\section*{Raman intensity below electronic resonance: the Albrecht--Hutley factors}

\subsection*{Premises and conventions}

In Stokes Raman scattering on a fundamental, a molecule takes a photon of frequency $\nu_0$ from a laser, emits a photon of frequency $\nu_s=\nu_0-\nu_v$, and passes from level 0 to level 1 of a vibration of frequency $\nu_v$. Units are SI, energies are written as $h\nu$, a tilde marks a wavenumber, $\tilde\nu=\nu/c$, and $\lambda=c/\nu_0$ is the vacuum wavelength of the laser. The model has five premises.

\begin{enumerate}
\item The molecule is diatomic and its vibration is harmonic. The bond extension $Q$ and the reduced mass $M$ define the dimensionless coordinate $q=Q\sqrt{2\pi M\nu_v/\hbar}=(a+a^\dagger)/\sqrt2$, where $a$ and $a^\dagger$ lower and raise the vibrational quantum number $n$. Hence $q$ changes $n$ by one, and $\langle1|q|0\rangle=1/\sqrt2$.

\item The electronic basis is fixed at $q=0$. It holds the ground state $g$ and two excited states $e$ and $r$, whose vertical transition frequencies (those at fixed bond length) are $\nu_e<\nu_r$. The ket $|j,n\rangle$ denotes electronic state $j$ with $n$ quanta of the ground-state oscillator. Energies are measured from $|g,0\rangle$.

\item The Hamiltonian is $h\nu_v a^\dagger a$ in state $g$ and $hL$ in the space of $e$ and $r$, with
\begin{equation}
L=W+\nu_v a^\dagger a+qK,\qquad
W=\begin{pmatrix}\nu_e&0\\0&\nu_r\end{pmatrix},\qquad
K=\begin{pmatrix}k&b\\b&0\end{pmatrix}.
\label{eq:L}
\end{equation}
The slope $k$ displaces the potential minimum of $e$ to $q=-k/\nu_v$. The vibronic coupling $b$ mixes $e$ and $r$ when the bond length changes. Both are real frequencies. The vibration does not couple $g$ to the excited states.

\item The dipole operator $\hat\mu$ connects $g$ to $e$ and $r$ with real elements $\mu_e$ and $\mu_r$, which lie along the molecular axis and do not depend on $q$. State $g$ has no permanent dipole.

\item The molecules scatter independently, are randomly oriented and do not rotate during scattering. The laser is linearly polarized, with $\nu_0$ above $\nu_v$ and below every eigenvalue of $L$. Linewidths are set to zero.
\end{enumerate}

\subsection*{Problem 1. From polarizability to photon count}

The transition polarizability $\alpha$ is defined so that a field of amplitude $E_0$, at an angle $\theta$ to the molecular axis, induces a dipole of amplitude $p=\alpha E_0\cos\theta$ that radiates at $\nu_s$. Find the cross section $\sigma$, defined as the rate of Stokes photons per molecule, in all directions and polarizations, divided by the incident photon flux density.

\paragraph{Solution.}
By Larmor's formula the dipole radiates the mean power $P_s$, while the laser has the intensity $I_0$:
\begin{equation}
P_s=\frac{(2\pi\nu_s)^4p^2}{12\pi\varepsilon_0c^3},\qquad
I_0=\frac12\varepsilon_0cE_0^2 .
\end{equation}
The average of $\cos^2\theta$ over orientations is $1/3$, so the power ratio is $P_s/I_0=8\pi^3\nu_s^4\alpha^2/(9\varepsilon_0^2c^4)$. The photon rate is $P_s/h\nu_s$ and the photon flux density is $I_0/h\nu_0$. Counting photons therefore multiplies the power ratio by $\nu_0/\nu_s$:
\begin{equation}
\sigma=\frac{8\pi^3}{9\varepsilon_0^2c^4}\,\nu_0\nu_s^3\,\alpha^2 .
\label{eq:sigma}
\end{equation}

\subsection*{Problem 2. First order in the vibrational coordinate}

Second-order perturbation theory in the electric-dipole interaction gives the Kramers--Heisenberg--Dirac tensor. By premise 4 it has a single component, along the molecular axis:
\begin{equation}
\alpha=\frac1h\sum_m\langle g,1|\hat\mu|m\rangle\langle m|\hat\mu|g,0\rangle
\left[\frac1{\nu_m-\nu_0}+\frac1{\nu_m+\nu_s}\right].
\label{eq:khd}
\end{equation}
Here $|m\rangle$ runs over the eigenstates of $L$, with eigenvalues $\nu_m$. The first term describes absorption followed by emission, and the second the reverse order. Expand $\alpha$ to first order in $qK$.

\paragraph{Solution.}
The sum $\sum_m|m\rangle\langle m|/(\nu_m-x)$ is the inverse operator $(L-x)^{-1}$, which is needed at $x=\nu_0$ and $x=-\nu_s$. With $R=(W+\nu_va^\dagger a-x)^{-1}$, its expansion is
\begin{equation}
(L-x)^{-1}=R-R\,qK\,R+\dots
\label{eq:series}
\end{equation}
The dipole operator leaves $n$ unchanged, so Eq.~\eqref{eq:khd} needs the elements of this operator between $|j,0\rangle$ and $|i,1\rangle$, where $i$ and $j$ stand for $e$ or $r$. The term $R$ is diagonal in $n$ and contributes nothing. The next term gives
\begin{equation}
\langle i,1|(L-x)^{-1}|j,0\rangle
=-\frac{K_{ij}}{\sqrt2\,(\nu_i+\nu_v-x)(\nu_j-x)} .
\end{equation}
Inserting the two values of $x$ and using $\nu_0=\nu_s+\nu_v$ yields
\begin{equation}
\alpha=-\frac1{\sqrt2\,h}\sum_{i,j}\mu_iK_{ij}\mu_j
\left[\frac1{(\nu_i-\nu_s)(\nu_j-\nu_0)}+\frac1{(\nu_i+\nu_0)(\nu_j+\nu_s)}\right].
\label{eq:first}
\end{equation}
An even number of factors $q$ cannot change $n$ by one, so the first omitted term is of third order. Each further order adds a factor $qK$ and a denominator of at least $\nu_e-\nu_0$. We keep the first order under the premise
\begin{equation}
|k|,\ |b|\ll\nu_e-\nu_0 .
\label{eq:weak}
\end{equation}

\subsection*{Problem 3. One displaced state: the $A$ term}

Evaluate the part of Eq.~\eqref{eq:first} that is proportional to $k$. Then simplify it under the pre-resonance premise
\begin{equation}
\nu_v\ll\nu_e-\nu_0 .
\label{eq:pre}
\end{equation}

\paragraph{Solution.}
This part has $i=j=e$. Over a common denominator, the numerator of the bracket is
\begin{equation}
(\nu_e+\nu_0)(\nu_e+\nu_s)+(\nu_e-\nu_0)(\nu_e-\nu_s)=2(\nu_e^2+\nu_0\nu_s).
\end{equation}
It follows that
\begin{equation}
\alpha_A=-\frac{\sqrt2}{h}\,\mu_e^2k\,G_A,\qquad
G_A=\frac{\nu_e^2+\nu_0\nu_s}{(\nu_e^2-\nu_0^2)(\nu_e^2-\nu_s^2)} .
\label{eq:GA}
\end{equation}
Replacing $\nu_s$ by $\nu_0$ changes each denominator in Eq.~\eqref{eq:first} by a fraction of at most $\nu_v/(\nu_e-\nu_0)$. Under premise \eqref{eq:pre} we make this replacement, and $G_A$ becomes
\begin{equation}
F_A=\frac{\nu_e^2+\nu_0^2}{(\nu_e^2-\nu_0^2)^2} .
\label{eq:FA}
\end{equation}
Since $G_A$ increases with $\nu_s$, and $\nu_s<\nu_0$, the factor $F_A$ is larger than $G_A$. The prefactor $\nu_0\nu_s^3$ in Eq.~\eqref{eq:sigma} keeps its $\nu_s$, because a replacement there would need the separate condition $\nu_v\ll\nu_0$.

\subsection*{Problem 4. Two coupled states: the $B$ term}

Evaluate the part of Eq.~\eqref{eq:first} that is proportional to $b$ under premise \eqref{eq:pre}, and assemble the cross section.

\paragraph{Solution.}
The pairs $(i,j)=(e,r)$ and $(r,e)$ contribute. With $\nu_s$ replaced by $\nu_0$, both have the same bracket,
\begin{equation}
\begin{split}
F_B&=\frac1{(\nu_e-\nu_0)(\nu_r-\nu_0)}+\frac1{(\nu_e+\nu_0)(\nu_r+\nu_0)}\\
&=\frac{2(\nu_e\nu_r+\nu_0^2)}{(\nu_e^2-\nu_0^2)(\nu_r^2-\nu_0^2)} .
\end{split}
\label{eq:FB}
\end{equation}
Their sum is $\alpha_B=-\sqrt2\,\mu_e\mu_rb\,F_B/h$, which vanishes unless both transitions are dipole-allowed. Inserting $\alpha=\alpha_A+\alpha_B$ into Eq.~\eqref{eq:sigma} gives
\begin{equation}
\sigma=\frac{16\pi^3}{9\varepsilon_0^2c^4h^2}\,\nu_0\nu_s^3
\left(\mu_e^2k\,F_A+\mu_e\mu_rb\,F_B\right)^2 .
\label{eq:result}
\end{equation}
The two amplitudes add before squaring, so they reinforce each other when $k$ and $\mu_e\mu_rb$ have the same sign and oppose each other otherwise. When one mechanism acts alone, Eq.~\eqref{eq:result} takes the Albrecht--Hutley form
\begin{equation}
\sigma\propto\nu_0\nu_s^3F^2,\qquad F=F_A\ \text{or}\ F_B .
\label{eq:AH}
\end{equation}
The dipoles and the coupling then cancel from the ratio of cross sections at two laser wavelengths. These results rest on premises 1 to 5 and on conditions \eqref{eq:weak} and \eqref{eq:pre}.

\subsection*{Problem 5. The link to the polarizability derivative}

With the nuclei clamped at $q$, the electronic polarizability along the axis is
\begin{equation}
\alpha_{\mathrm{el}}(q)=\frac1h\sum_{i,j}\mu_i
\left[(W+qK-\nu_0)^{-1}+(W+qK+\nu_0)^{-1}\right]_{ij}\mu_j .
\end{equation}
Show that its slope at $q=0$ reproduces the amplitude used in Eq.~\eqref{eq:result}.

\paragraph{Solution.}
As in Eq.~\eqref{eq:series}, the derivative of $(W+qK-x)^{-1}$ at $q=0$ has the elements $-K_{ij}/[(\nu_i-x)(\nu_j-x)]$. Adding the contributions of $x=\nu_0$ and $x=-\nu_0$ and multiplying by $\langle1|q|0\rangle$ gives
\begin{equation}
\frac1{\sqrt2}\left.\frac{d\alpha_{\mathrm{el}}}{dq}\right|_{q=0}
=-\frac{\sqrt2}{h}\left(\mu_e^2k\,F_A+\mu_e\mu_rb\,F_B\right).
\end{equation}
This is $\alpha_A+\alpha_B$ under premise \eqref{eq:pre}. Thus $F_A$ measures how the polarizability responds when the vibration shifts a transition frequency, and $F_B$ measures how it responds when the vibration mixes two excited states.

\subsection*{Problem 6. Which factor rises faster?}

Find the limits of $F_A$ and $F_B$ for $\nu_0\ll\nu_e$, and compare their growth with $\nu_0$.

\paragraph{Solution.}
For $\nu_0\ll\nu_e$ the factors tend to the constants $1/\nu_e^2$ and $2/(\nu_e\nu_r)$, so that $\sigma$ follows $\nu_0\nu_s^3$. Their logarithmic derivatives are
\begin{equation}
\begin{split}
\frac{d\ln F_A}{d(\nu_0^2)}&=\frac1{\nu_e^2+\nu_0^2}+\frac2{\nu_e^2-\nu_0^2},\\
\frac{d\ln F_B}{d(\nu_0^2)}&=\frac1{\nu_e\nu_r+\nu_0^2}+\frac1{\nu_e^2-\nu_0^2}+\frac1{\nu_r^2-\nu_0^2}.
\end{split}
\label{eq:slopes}
\end{equation}
Every term is positive for $\nu_0<\nu_e$, so both factors rise as the wavelength shortens. For $\nu_r=\nu_e$ we have $F_B=2F_A$, and the two derivatives coincide. The second derivative expression in Eq.~\eqref{eq:slopes} decreases when either $\nu_e$ or $\nu_r$ increases. In relative terms, $F_B$ therefore rises more slowly than an $A$ factor with its state at $\nu_e$, and faster than an $A$ factor with its state at $\nu_r$.

\subsection*{Problem 7. The displaced state to all orders}

For $b=0$, evaluate Eq.~\eqref{eq:khd} without conditions \eqref{eq:weak} and \eqref{eq:pre}.

\paragraph{Solution.}
State $r$ is now uncoupled and undisplaced, so it does not contribute. Define $\delta=k/(\sqrt2\,\nu_v)$, $S=\delta^2$ and the shifted operator $a_d=a+\delta$. In state $e$, Eq.~\eqref{eq:L} becomes $L=\nu_e+\nu_v(a_d^\dagger a_d-S)$. Its eigenstates $|m_d\rangle$, with $m=0,1,2,\dots$, have the eigenvalues $\nu_m=\nu_e+(m-S)\nu_v$.

The ground-state level $|0\rangle$ obeys $a_d|0\rangle=\delta|0\rangle$, so each overlap $\langle m_d|0\rangle$ is $\delta/\sqrt m$ times the preceding one. Normalization and the relation $|1\rangle=(a_d^\dagger-\delta)|0\rangle$ then give
\begin{equation}
\langle m_d|0\rangle^2=e^{-S}\frac{S^m}{m!},\qquad
\langle m_d|1\rangle=\frac{m-S}{\delta}\,\langle m_d|0\rangle .
\end{equation}
Equation~\eqref{eq:khd} becomes
\begin{equation}
\alpha_{\mathrm{full}}=\frac{\mu_e^2}{h}\sum_{m=0}^{\infty}e^{-S}\frac{S^m}{m!}\,\frac{m-S}{\delta}
\left[\frac1{\nu_m-\nu_0}+\frac1{\nu_m+\nu_s}\right],
\label{eq:full}
\end{equation}
for $\nu_0<\nu_e-S\nu_v$. The weights in front of the bracket add up to zero, because the Poisson distribution has the mean $S$. The Raman amplitude of a displaced state thus comes from the differences between the denominators of its vibrational levels.

\subsection*{Problem 8. The N$_2$ fundamental from 600 to 200 nm}

Represent the process gas N$_2$ by a model with these assumed parameters: $\tilde\nu_v=2300$ cm$^{-1}$, $\tilde\nu_e=100000$ cm$^{-1}$, $\tilde\nu_r=120000$ cm$^{-1}$, $\mu_e=4$ D and $\mu_r=2$ D, where D is the debye. In case A assume $k/c=-5000$ cm$^{-1}$ and $b=0$. In case B assume $b/c=2000$ cm$^{-1}$ and $k=0$. All numbers that follow belong to this model, not to the real gas. Find the cross section between 600 and 200 nm in both cases, and test case A against Eq.~\eqref{eq:full}.

\paragraph{Solution.}
The detuning $\nu_e-\nu_0$ is smallest at 200 nm. There the ratios of $\nu_v$, $|k|$ and $|b|$ to the detuning, which enter conditions \eqref{eq:weak} and \eqref{eq:pre}, are 0.046, 0.10 and 0.040.

At 600 nm, Eq.~\eqref{eq:result} gives $\sigma=8.25 \times 10^{-31}$ cm$^2$ in case A and $\sigma=8.93 \times 10^{-32}$ cm$^2$ in case B. The table follows from Eq.~\eqref{eq:AH}, with each quantity divided by its value at that wavelength.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\lambda$ (nm) & $\nu_0\nu_s^3$ & $F_A^2$ & $F_B^2$ & $\sigma$, case A & $\sigma$, case B\\
\hline
600 & 1 & 1 & 1 & 1 & 1\\
500 & 2.24 & 1.08 & 1.06 & 2.42 & 2.39\\
400 & 5.92 & 1.24 & 1.20 & 7.31 & 7.07\\
300 & 20.2 & 1.67 & 1.54 & 33.7 & 31.1\\
250 & 43.4 & 2.29 & 2.00 & 99.1 & 86.8\\
200 & 110 & 4.18 & 3.30 & 459 & 362\\
\hline
\end{tabular}
\end{center}

Across the range the prefactor grows by a factor of 110. This exceeds the factor 81 of a $\nu_0^4$ law, because $\nu_s/\nu_0$ rises from 0.862 to 0.954. Pre-resonance supplies a further factor of 4.18 in case A and a smaller one, 3.30, in case B, as Problem 6 requires.

For the test of case A, $S=2.36$, and the lowest level of state $e$ corresponds to a wavelength of 106 nm, so Eq.~\eqref{eq:full} applies throughout. Using $G_A$ in place of $F_A$ multiplies the cross section by 0.978 at 600 nm and by 0.925 at 200 nm. Using Eq.~\eqref{eq:full}, summed to $m=40$, multiplies it instead by 0.987 and 0.949. At both ends the replacement of $\nu_s$ by $\nu_0$ thus causes a larger error than the truncation at first order in $k$, and the two errors have opposite signs. The full sum gives an overall rise of 441, against 459 from the Albrecht--Hutley form.

\subsection*{Problem 9. What an N$_2$ gas monitor would record}

A laser of power $P_L=1$ W crosses a length $\ell=1$ cm of the model gas at $T=300$ K and $p_{\mathrm{gas}}=100$ kPa. Take the gas as ideal, all molecules in $|g,0\rangle$ and the beam as unattenuated. Can relative cross sections at the tabulated wavelengths distinguish case B from an $A$ term of unknown transition frequency? What Stokes photon rates result at the ends of the range?

\paragraph{Solution.}
By Problem 6, the growth of $F_A$ between two wavelengths decreases steadily as its transition frequency increases, and the growth of $F_B$ lies between the values for $\nu_e$ and $\nu_r$. One effective frequency in that interval therefore reproduces the rise of case B from end to end. Solving for it gives $\tilde\nu_{\mathrm{eff}}=1.087 \times 10^{5}$ cm$^{-1}$. At the four intermediate wavelengths, the cross sections of this $A$ term differ from those of case B by at most 0.14\%. A scan with a larger relative uncertainty cannot separate the two mechanisms, and the frequency fitted with $F_A$ need not be that of any state of the molecule.

The laser wavelength $\lambda$ runs from 200 to 600 nm in the figure, which shows the factors $F^2$ divided by their values at 600 nm, with $\tilde\nu_e=100000$ cm$^{-1}$ and $\tilde\nu_r=120000$ cm$^{-1}$ held fixed. As the wavelength shortens, $F_B^2$ rises by a factor of 3.30 and stays between the $A$ terms with their states at $\nu_r$ and $\nu_e$, which rise by 2.63 and 4.18. The points, calculated at the tabulated wavelengths for a single displaced state at $\nu_{\mathrm{eff}}$, cannot be told from the curve of case B on this scale.

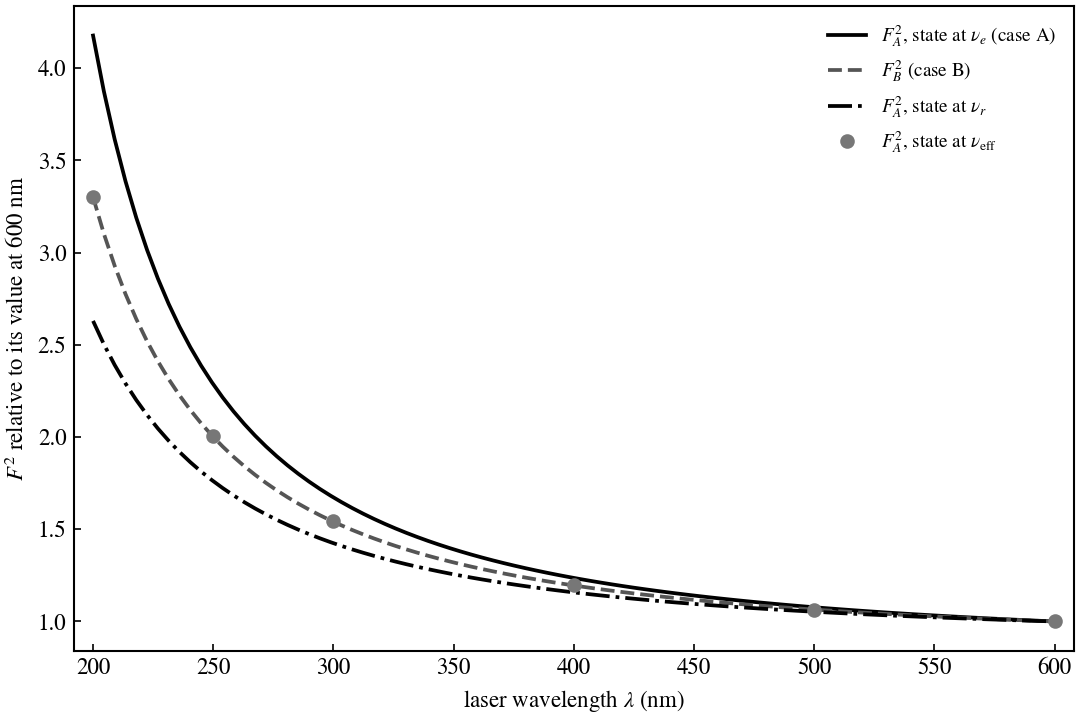

The beam delivers $P_L/h\nu_0$ photons per second, and the number density is $p_{\mathrm{gas}}/k_BT$. The Stokes photon rate into all directions is
\begin{equation}
\dot N_s=\frac{P_L}{h\nu_0}\,\frac{p_{\mathrm{gas}}}{k_BT}\,\ell\,\sigma\ \propto\ \nu_s^3F^2 .
\end{equation}
In case A it rises from $6.02 \times 10^{7}$ s$^{-1}$ at 600 nm to $9.20 \times 10^{9}$ s$^{-1}$ at 200 nm. In case B it rises from $6.51 \times 10^{6}$ s$^{-1}$ to $7.86 \times 10^{8}$ s$^{-1}$. At fixed laser power, the move from 600 to 200 nm thus multiplies the photon signal of the model N$_2$ fundamental by 153 for one displaced state and by 121 for two vibronically coupled states.